\section*{Refraction shift of a grazing-incidence diffraction line from polysilicon}

\subsection*{Problem}

A model polysilicon film is measured by X-ray diffraction at a fixed grazing incidence angle. The data are:

\begin{itemize}
\item vacuum wavelength $\lambda = 0.154$ nm;
\item incidence angle $a = 0.3^\circ$, measured from the film surface;
\item line position $2\theta_m = 28.54^\circ$, measured from the direction of the incident beam outside the film;
\item refractive index $n = 1-\delta$ with an assumed decrement $\delta = 7.5 \times 10^{-6}$ and no absorption.
\end{itemize}

The film surface is flat. The incident beam, the surface normal and the diffracted beam lie in one plane, and the diffracted beam leaves through the surface by which the incident beam entered. One refracted wave illuminates the grains, each photon is diffracted once, and all grains share the same mean index. Grains with the orientation needed for diffraction are present.

Let $d$ be the lattice spacing and define the Bragg value $2\theta_B$ by $2d\sin\theta_B=\lambda$, with the vacuum wavelength.

\begin{enumerate}
\item[(a)] Find the critical angle, the angle of the beam inside the film and the refraction shift of the line.
\item[(b)] Find $d$, and the relative error made if the reading is used without correction.
\item[(c)] At which incidence angle does the shift caused by refraction at entry fall to $0.03^\circ$?
\item[(d)] By how much does this shift change if the incidence angle is $0.01^\circ$ larger than its nominal value?
\end{enumerate}

\subsection*{Derivation of the shift}

\textbf{Entry.} Let $a'$ be the angle between the refracted beam and the surface. The wave vector component along the surface is continuous, which gives Snell's law for angles measured from the surface:
\begin{equation}
\cos a = (1-\delta)\cos a' .
\end{equation}
For $a, a' \ll 1$ and $\delta \ll 1$, expand both cosines to second order and drop the product $\delta a'^2$:
\begin{equation}
1-\frac{a^2}{2} = 1-\delta-\frac{a'^2}{2}
\quad\Longrightarrow\quad
a' = \sqrt{a^2-2\delta} .
\end{equation}
The angle $a'$ is real for $a \ge a_c$, where the critical angle is
\begin{equation}
a_c = \sqrt{2\delta} .
\end{equation}
Since $a'<a$, the beam travels closer to the surface inside the film than outside.

\textbf{Exit.} Let the diffracted beam make the angle $\beta'$ with the surface inside the film and $\beta$ outside. The incident beam points down and the diffracted beam points up, so the scattering angles add up as
\begin{equation}
2\theta_m = a+\beta, \qquad 2\theta_{\mathrm{in}} = a'+\beta' .
\end{equation}
Snell's law at exit is $\cos\beta=(1-\delta)\cos\beta'$. For a steep exit, $\delta\ll\tan^2\beta$, the first order in $\delta$ is
\begin{equation}
\beta-\beta' = \delta\cot\beta .
\end{equation}

\textbf{Bragg condition in the film.} The wavelength inside is $\lambda/(1-\delta)$, so that $2d\sin\theta_{\mathrm{in}}=\lambda/(1-\delta)$. Comparison with the definition of $\theta_B$ gives, to first order in $\delta$,
\begin{equation}
2\theta_{\mathrm{in}}-2\theta_B = 2\delta\tan\theta_B .
\end{equation}

\textbf{Sum.} Adding the three contributions gives
\begin{equation}
2\theta_m-2\theta_B =
\underbrace{a-\sqrt{a^2-2\delta}}_{\Delta}
+\underbrace{\delta\left(\cot\beta+2\tan\theta_B\right)}_{s} .
\end{equation}
The first term, $\Delta$, comes from refraction at entry. Both terms are positive here, so the measured line lies above the Bragg value. Keeping the first term gives the working formula
\begin{equation}
\Delta(2\theta) \approx \Delta = a-\sqrt{a^2-2\delta} = \frac{2\delta}{a+a'} .
\end{equation}
The last form follows on multiplying and dividing by $a+a'$. It shows that $\Delta$ falls as $a$ rises, because $a'$ rises with $a$. At the critical angle $a'=0$ and $\Delta=\sqrt{2\delta}$. For $a^2\gg2\delta$, still with $a\ll1$, $a'$ approaches $a$ and $\Delta$ approaches $\delta/a$.

\subsection*{Solution}

\textbf{(a) Shift.} The formulas need angles in radians. In milliradians the incidence angle is $a=5.236$ mrad, and the dimensionless quantity $2\delta$ equals $15.0$ mrad$^2$. The critical angle is
\begin{equation}
a_c=\sqrt{15.0\ \mathrm{mrad}^2}
=3.873\ \mathrm{mrad}=0.222^\circ ,
\end{equation}
so the chosen incidence lies above it. Inside the film,
\begin{equation}
a'=\sqrt{(5.236\ \mathrm{mrad})^2-15.0\ \mathrm{mrad}^2}
=3.524\ \mathrm{mrad}=0.202^\circ .
\end{equation}
The shift is
\begin{equation}
\Delta=a-a'=1.712\ \mathrm{mrad}=0.0981^\circ .
\end{equation}
The limiting form $\delta/a$ would give $0.0821^\circ$. It is too small because $a'<a$ makes the denominator in $2\delta/(a+a')$ smaller than $2a$.

\textbf{(b) Spacing.} Subtract the shift from the reading:
\begin{equation}
2\theta_B=28.54^\circ-0.0981^\circ=28.442^\circ .
\end{equation}
The spacing is then
\begin{equation}
d=\frac{\lambda}{2\sin\theta_B}
=\frac{0.154\ \mathrm{nm}}{2\sin(14.221^\circ)}
=0.31344\ \mathrm{nm} .
\end{equation}
Without the correction, the reading gives
\begin{equation}
d_{\mathrm{raw}}=\frac{\lambda}{2\sin\theta_m}=0.31238\ \mathrm{nm},
\qquad
\frac{d_{\mathrm{raw}}-d}{d}=-0.337\,\% .
\end{equation}
The negative sign means that the uncorrected line imitates a compression along the normal of the diffracting planes. If $d$ is also the unstrained spacing, the whole of this apparent strain is due to refraction.

The term $s$ left out of the working formula can now be evaluated. With $\beta=2\theta_m-a=28.24^\circ$,
\begin{equation}
s=\delta(\cot\beta+2\tan\theta_B)=0.0178\ \mathrm{mrad}
=0.00102^\circ ,
\end{equation}
which is less than one fiftieth of $\Delta$. Subtracting it as well lowers $2\theta_B$ and raises $d$ to $0.313450$ nm.

\textbf{(c) Incidence angle for a chosen shift.} Write $\Delta=a-\sqrt{a^2-2\delta}$ as $a-\Delta=\sqrt{a^2-2\delta}$ and square it. The terms in $a^2$ cancel:
\begin{equation}
-2a\Delta+\Delta^2=-2\delta
\quad\Longrightarrow\quad
a=\frac{\delta}{\Delta}+\frac{\Delta}{2} .
\end{equation}
Squaring requires $a\ge\Delta$, which holds for $\Delta\le\sqrt{2\delta}$. The target is $\Delta=0.03^\circ=0.5236$ mrad, below $\sqrt{2\delta}$, and
\begin{equation}
a=14.32\ \mathrm{mrad}+0.262\ \mathrm{mrad}
=14.59\ \mathrm{mrad}=0.836^\circ .
\end{equation}
Since $\Delta$ falls with rising $a$, every larger grazing angle within the small-angle premise gives a smaller entry shift.

The incidence angle $a$ is varied above the critical angle, at fixed $\delta=7.5 \times 10^{-6}$, and the entry shift $\Delta$ is plotted with its limiting form $\delta/a$. The shift falls steeply at first and then slowly, reaching the target of $0.03^\circ$ at $a=0.836^\circ$. The limiting form lies clearly too low at the smallest angles shown and nearly merges with $\Delta$ at the largest.

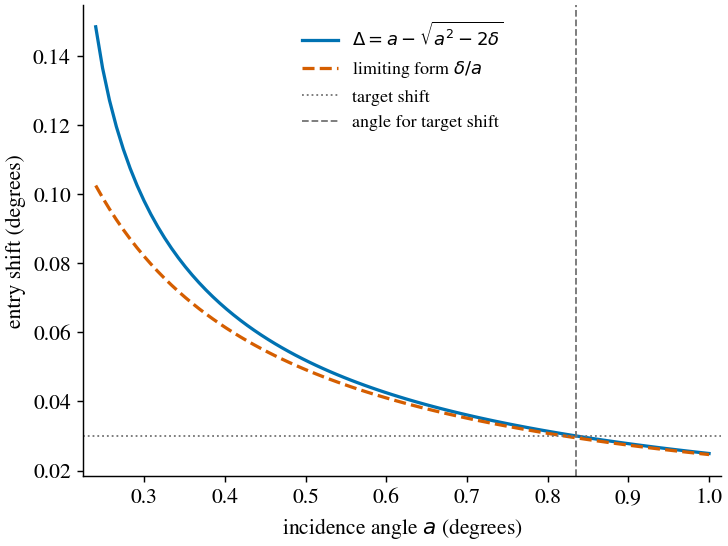

\textbf{(d) Error of the incidence angle.} Differentiate the working formula at fixed $\delta$:
\begin{equation}
\frac{\mathrm{d}\Delta}{\mathrm{d}a}=1-\frac{a}{\sqrt{a^2-2\delta}}
=1-\frac{a}{a'}=-0.486 .
\end{equation}
To first order, an incidence angle that is $0.01^\circ$ too large changes the shift by
\begin{equation}
-0.486\times 0.01^\circ=-0.00486^\circ .
\end{equation}
The line moves towards its Bragg value. The slope diverges as $a'\to0$, so the same alignment error matters more as the incidence approaches the critical angle from above.

\subsection*{Result}

For the model film at $0.3^\circ$ incidence, refraction at entry raises the line by $0.0981^\circ$. The corrected spacing from the working formula is $0.31344$ nm.